## Best gas thickness for a charge-exchange neutral-beam source

A beam of Kr⁺ ions of kinetic energy 150 eV passes through a cell of Kr gas, and the fast atoms that emerge are to remove the chlorinated layer from a GaN surface. The gas creates these atoms by charge exchange, and it also scatters them out of the beam. We seek the amount of gas that delivers the most fast atoms per ion supplied.

### Premises

The beam travels along $z$ through gas of number density $n(z)$. The gas thickness is measured by the column

$$
x=\int_0^z n(z')\,dz' ,
$$

a number of atoms per unit area. At the exit of a uniform cell of length $L$ it equals $nL$. The path from the exit to the surface is free of gas. The model rests on four premises.

1. The beam is steady and leaves the gas unchanged. The gas atoms are taken to be at rest, and collisions are independent, so that a process of cross section $\sigma$ occurs with probability $\sigma\,dx$ in a slice $dx$.
2. In charge exchange, $\mathrm{Kr^+_{fast}+Kr\to Kr_{fast}+Kr^+_{slow}}$, the fast particle keeps its velocity. The cross section is $\sigma_c>0$. The slow ion is not part of the beam.
3. A fast atom leaves the useful beam with cross section $\sigma_s>0$ and does not return. This cross section counts the collisions that put the atom outside the angles and energies accepted at the surface. Particles that remain in the beam keep their energy, so $\sigma_c$ and $\sigma_s$ are constant along the path.
4. Ions leave the ion beam by no process other than charge exchange, and fast atoms are not ionised again.

The last premise is lifted in the final part of the section.

### The three-state model

Each particle that entered as an ion is in one of three states: fast ion, useful fast atom, or scattered atom. Let $I(x)$, $N(x)$ and $S(x)$ be the probabilities of these states after a column $x$. The *neutral fraction* $N$ is thus the flux of useful atoms divided by the **entering** ion flux. Counting gains and losses in a slice $dx$ gives

$$
\frac{d}{dx}\begin{pmatrix}I\\N\\S\end{pmatrix}
=\begin{pmatrix}-\sigma_c&0&0\\ \sigma_c&-\sigma_s&0\\ 0&\sigma_s&0\end{pmatrix}
\begin{pmatrix}I\\N\\S\end{pmatrix},
\tag{1}
$$

with $I(0)=1$ and $N(0)=S(0)=0$. Each column of the matrix sums to zero, so $I+N+S=1$. The density profile has dropped out: two cells with the same column give the same beam.

No smaller rate model with constant cross sections has a maximum at finite $x$. With two states, and cross sections $\sigma_1$ into and $\sigma_2$ out of the neutral state, the equation is $N'=\sigma_1(1-N)-\sigma_2N$, where the prime denotes $d/dx$. Its solution from $N(0)=0$ is $\sigma_1[1-e^{-(\sigma_1+\sigma_2)x}]/(\sigma_1+\sigma_2)$, which rises monotonically.

The first row of Eq. (1) gives $I=e^{-\sigma_c x}$. The second row can then be written as $(Ne^{\sigma_s x})'=\sigma_c e^{(\sigma_s-\sigma_c)x}$, and for $\sigma_s\ne\sigma_c$ it integrates to

$$
N(x)=\int_0^x \sigma_c e^{-\sigma_c y}\,e^{-\sigma_s(x-y)}\,dy
=\frac{\sigma_c}{\sigma_s-\sigma_c}\left(e^{-\sigma_c x}-e^{-\sigma_s x}\right).
\tag{2}
$$

The integrand is the probability that an ion survives to $y$, is neutralised in $dy$, and crosses the remaining column $x-y$ unscattered.

### Position and height of the maximum

The neutral fraction starts from zero, is positive for $x>0$ and tends to zero for large $x$. It is stationary where production balances loss,

$$
\sigma_c I=\sigma_s N .
\tag{3}
$$

With Eq. (2) this condition becomes $\sigma_c e^{-\sigma_c x}=\sigma_s e^{-\sigma_s x}$. It has a single root, which is therefore the maximum:

$$
\boxed{\,x_*=(nL)_*=\frac{\ln(\sigma_s/\sigma_c)}{\sigma_s-\sigma_c}\,}
\tag{4}
$$

In terms of the ratio $r=\sigma_s/\sigma_c$, the best column is $\sigma_c x_*=\ln r/(r-1)$. The surviving ion fraction follows from $I=e^{-\sigma_c x}$, and the height of the peak from Eq. (3):

$$
I_*=r^{-1/(r-1)},\qquad N_*=\frac{I_*}{r}=r^{-r/(r-1)} .
\tag{5}
$$

The height is fixed by the ratio of the cross sections. Multiplying both by a common factor divides the best column by that factor and leaves $N_*$ unchanged. Moreover,

$$
\frac{d\ln N_*}{dr}=-\frac{r-1-\ln r}{(r-1)^2}<0 ,
$$

because $\ln r<r-1$ for $r\neq1$. A narrower acceptance at the surface that raises $\sigma_s$ thus lowers the attainable neutral fraction, even after the column has been readjusted.

Equation (4) is symmetric in the two cross sections. Setting $r=e^{2\eta}$ turns it into

$$
x_*\sqrt{\sigma_c\sigma_s}=\frac{\eta}{\sinh\eta},\qquad
x_*\,\frac{\sigma_c+\sigma_s}{2}=\frac{\eta}{\tanh\eta}.
$$

Since $|\tanh\eta|\le|\eta|\le|\sinh\eta|$, the best column is bracketed by the reciprocals of the arithmetic and geometric means:

$$
\frac{2}{\sigma_c+\sigma_s}\le x_*\le\frac{1}{\sqrt{\sigma_c\sigma_s}} .
\tag{6}
$$

### Equal cross sections

For $\sigma_s=\sigma_c$ the integrand in Eq. (2) does not depend on $y$, and

$$
N=\sigma_c x\,e^{-\sigma_c x},\qquad x_*=\frac1{\sigma_c},\qquad N_*=\frac1e .
\tag{7}
$$

This $N$ is the Poisson probability of one collision when the mean number of collisions is $\sigma_c x$. A particle with no collision is still an ion, and a particle with two has been lost. The best cell is one mean free path long. The limits of Eqs. (4) and (5) as $r\to1$ give the same $x_*$ and $N_*$.

The table compares this case with a ratio and its reciprocal. Its last column is the purity $P_*$ of the beam at the peak, which is derived below.

| $r$ | $\sigma_c x_*$ | $N_*$ | $I_*$ | $P_*$ |
|---|---|---|---|---|
| 1/4 | 1.85 | 0.630 | 0.157 | 0.800 |
| 1 | 1 | 0.368 | 0.368 | 0.500 |
| 4 | 0.462 | 0.157 | 0.630 | 0.200 |

Replacing $r$ by $1/r$ in Eq. (5) interchanges $N_*$ and $I_*$, as the first and last rows show.

### Width of the peak and purity of the beam

Differentiating the second row of Eq. (1) and eliminating $I$ gives

$$
N''+(\sigma_c+\sigma_s)N'+\sigma_c\sigma_sN=0 .
\tag{8}
$$

At the peak $N'=0$, so $N''=-\sigma_c\sigma_sN_*$. A column that misses the optimum by a fraction $\delta$, that is $x=x_*(1+\delta)$, therefore yields

$$
\frac{N}{N_*}=1-\tfrac12\,\sigma_c\sigma_s x_*^2\,\delta^2+O(\delta^3).
\tag{9}
$$

By Eq. (6), $\sigma_c\sigma_s x_*^2\le1$. To second order the relative loss is at most $\delta^2/2$, whatever the cross sections.

The *purity* $P=N/(N+I)$ is the neutral share of the particles that are still in the beam. It is a different quantity from $N$ and has no maximum at finite $x$, because the ratio

$$
\frac NI=\sigma_c\,\frac{e^{(\sigma_c-\sigma_s)x}-1}{\sigma_c-\sigma_s}
\tag{10}
$$

has the positive derivative $\sigma_c e^{(\sigma_c-\sigma_s)x}$. At the peak of $N$, Eq. (3) gives

$$
P_*=\frac{\sigma_c}{\sigma_c+\sigma_s}.
$$

For $\sigma_s>\sigma_c$ the ratio (10) saturates, and $P$ approaches $\sigma_c/\sigma_s<1$ in a thick cell. For $\sigma_s<\sigma_c$ it grows without bound, and any prescribed purity $P<1$ is reached at the column

$$
x_P=\frac{1}{\sigma_c-\sigma_s}\ln\!\left[1+(1-r)\frac{P}{1-P}\right].
\tag{11}
$$

A purity above $P_*$ requires $x_P>x_*$ and hence costs neutral flux.

### Numbers for a krypton cell

For the 150 eV beam we assume the model cross sections $\sigma_c$ = 40 Å² and $\sigma_s$ = 10 Å², so that $r$ = 0.25. The results that follow belong to this model. The cell is uniform, has length $L$ = 10 cm, and holds an ideal gas at $T$ = 300 K, whose pressure is $p=k_BTx/L$.

Equation (4) gives $x_*$ = 4.62 × 10¹⁴ cm⁻². This lies between the bounds of Eq. (6), 4.00 × 10¹⁴ cm⁻² and 5.00 × 10¹⁴ cm⁻². The corresponding density is 4.62 × 10¹³ cm⁻³ and the pressure is 0.191 Pa. The cell is then 1.85 charge-exchange mean free paths long. The three states are occupied as follows.

| $x/x_*$ | $p$ (Pa) | $I$ | $N$ | $S$ | $P$ |
|---|---|---|---|---|---|
| 1/2 | 0.0957 | 0.397 | 0.529 | 0.0740 | 0.571 |
| 1 | 0.191 | 0.157 | 0.630 | 0.213 | 0.800 |
| 2 | 0.383 | 0.0248 | 0.496 | 0.479 | 0.952 |
| 4 | 0.766 | 6.15 × 10⁻⁴ | 0.209 | 0.790 | 0.997 |

The coefficient $\sigma_c\sigma_s x_*^2$ in Eq. (9) is 0.854. Solving Eq. (2) numerically shows that $N/N_*$ stays above 0.9 for pressures from 0.113 Pa to 0.307 Pa, a window that extends farther on the thick side of the peak. Raising the purity from 0.800 to 0.99 requires, by Eq. (11), a pressure of 0.597 Pa. The neutral fraction there is 0.312, which is 0.495 of its peak value.

The pressure $p$ is varied in the figure, which shows $I$, $N$, $S$ and the purity $P$ for $\sigma_c$ = 40 Å², $\sigma_s$ = 10 Å², $L$ = 10 cm and $T$ = 300 K. The neutral fraction rises steeply as the ions are used up, passes through a broad maximum at 0.191 Pa, and falls more slowly as scattering takes over. The purity keeps rising, but where it reaches 0.99, at 0.597 Pa, most of the particles have been scattered out of the beam.

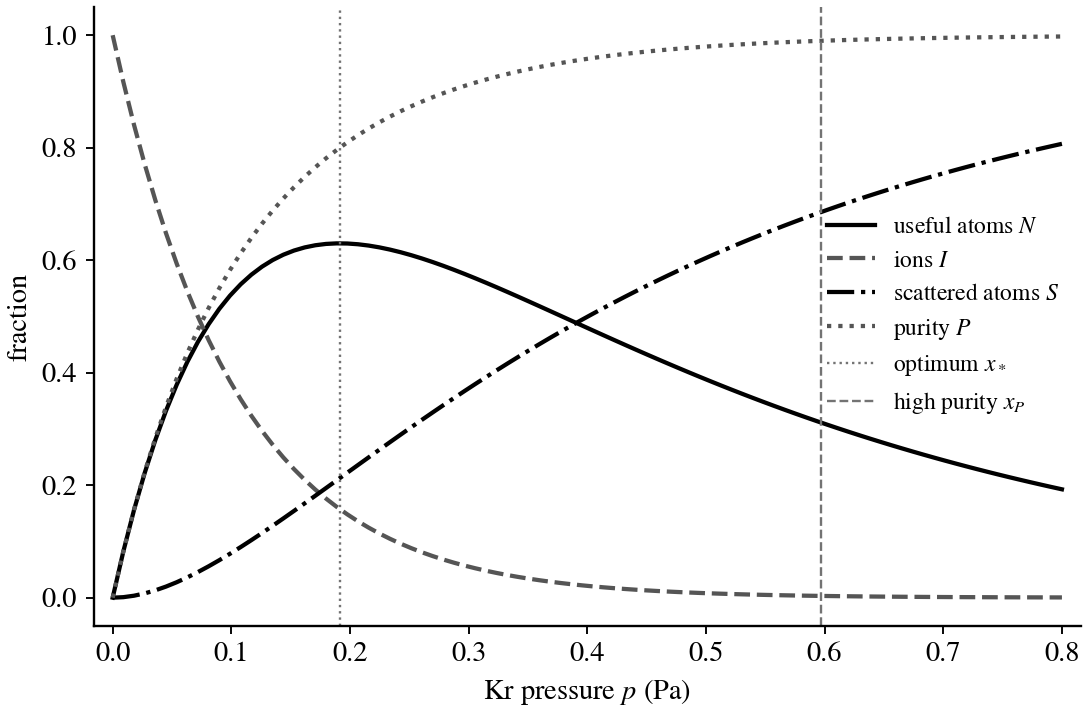

To turn the neutral fraction into a removal time, represent the chlorinated GaN surface by a model layer of removable units, with an assumed areal density $n_s$ = 1.0 × 10¹⁵ cm⁻². Let each fast atom remove $Y\theta$ units on average, where $\theta$ is the fraction of the layer that remains and $Y$ = 0.5 is an assumed yield. The ions enter with an assumed current density $J$ = 1 A/m², the beam area is constant, and the surviving ions are deflected away behind the cell without loss of atoms. With $q_e$ the elementary charge, the atom flux at the surface is $NJ/q_e$, and

$$
\frac{d\theta}{dt}=-\frac{YJN}{q_e n_s}\,\theta,\qquad
t=\frac{q_e n_s}{YJN}\ln\frac1{\theta_f}.
$$

Here $t$ is the time needed to go from $\theta=1$ to a residue $\theta_f$. It is proportional to $1/N$, so the column $x_*$ also gives the shortest removal step. For $\theta_f$ = 0.01 the step lasts 23.4 s at $x_*$, against 47.4 s at the column that gives purity 0.99.

### Comparison with the general two-component beam

Now drop premise 4. Let ions be scattered out of the beam with cross section $\sigma_i$, and let fast atoms be ionised again, without change of velocity, with cross section $\sigma_r$. Both are constant and non-negative. Every transition between the two beam components, and out of either of them, is then included:

$$
I'=-aI+\sigma_rN,\qquad N'=\sigma_cI-bN,
$$

where $a=\sigma_c+\sigma_i$ and $b=\sigma_s+\sigma_r$. Eliminating $I$ gives

$$
N''+(a+b)N'+(ab-\sigma_c\sigma_r)N=0,\qquad N(0)=0,\quad N'(0)=\sigma_c .
$$

This has the form of Eq. (8), with $\sigma_c$ and $\sigma_s$ in the coefficients replaced by the two decay constants

$$
\lambda_\pm=\frac{a+b}{2}\pm\sqrt{\left(\frac{a-b}{2}\right)^2+\sigma_c\sigma_r}.
\tag{12}
$$

They are real. They are also positive, because their sum and their product $\sigma_c\sigma_s+\sigma_i(\sigma_s+\sigma_r)$ are positive. For $\lambda_+\neq\lambda_-$ the solution is

$$
N=\sigma_c\,\frac{e^{-\lambda_-x}-e^{-\lambda_+x}}{\lambda_+-\lambda_-},
$$

and the condition $\lambda_-e^{-\lambda_-x}=\lambda_+e^{-\lambda_+x}$ for its maximum gives the general statement

$$
x_*=\frac{\ln(\lambda_+/\lambda_-)}{\lambda_+-\lambda_-},\qquad
N_*=\frac{\sigma_c}{\lambda_+}\,e^{-\lambda_-x_*}.
\tag{13}
$$

For $\sigma_i=\sigma_r=0$ the decay constants are $\sigma_c$ and $\sigma_s$, and Eq. (13) reduces to Eqs. (4) and (5). The three-state model thus has the full functional form of the general result. The bounds (6) and the expansion (9) carry over with $\lambda_\pm$ in place of the two cross sections.

The peak value $1/e$ for $\sigma_s=\sigma_c$ does depend on premise 4. If ions and atoms are scattered alike, $\sigma_i=\sigma_s$, Eq. (12) gives $\lambda_-=\sigma_s$ and $\lambda_+=\sigma_s+\sigma_c+\sigma_r$. For $\sigma_r=0$ the neutral fraction is then $e^{-\sigma_sx}(1-e^{-\sigma_cx})$. With $\sigma_s=\sigma_c$ it peaks at $x_*=\ln2/\sigma_c$, with height $1/4$.

For the krypton cell we add the assumed values $\sigma_i$ = 10 Å² and $\sigma_r$ = 2 Å², one after the other. The last column of the table gives the neutral fraction obtained if the cell is left at the three-state optimum of Eq. (4).

| Added processes | $\lambda_-$ (Å²) | $\lambda_+$ (Å²) | $x_*$ (cm⁻²) | $N_*$ | $N$ at the column of Eq. (4) |
|---|---|---|---|---|---|
| none | 10 | 40 | 4.62 × 10¹⁴ | 0.630 | 0.630 |
| ion scattering | 10 | 50 | 4.02 × 10¹⁴ | 0.535 | 0.531 |
| ion scattering and re-ionisation | 10 | 52 | 3.93 × 10¹⁴ | 0.519 | 0.514 |

With both processes present, the best column is smaller than the three-state value by 15 % and the peak is lower by 18 %. An error in the column enters the neutral fraction at second order, as in Eq. (9), and a cell set by Eq. (4) still delivers 98.9 % of the attainable neutral flux.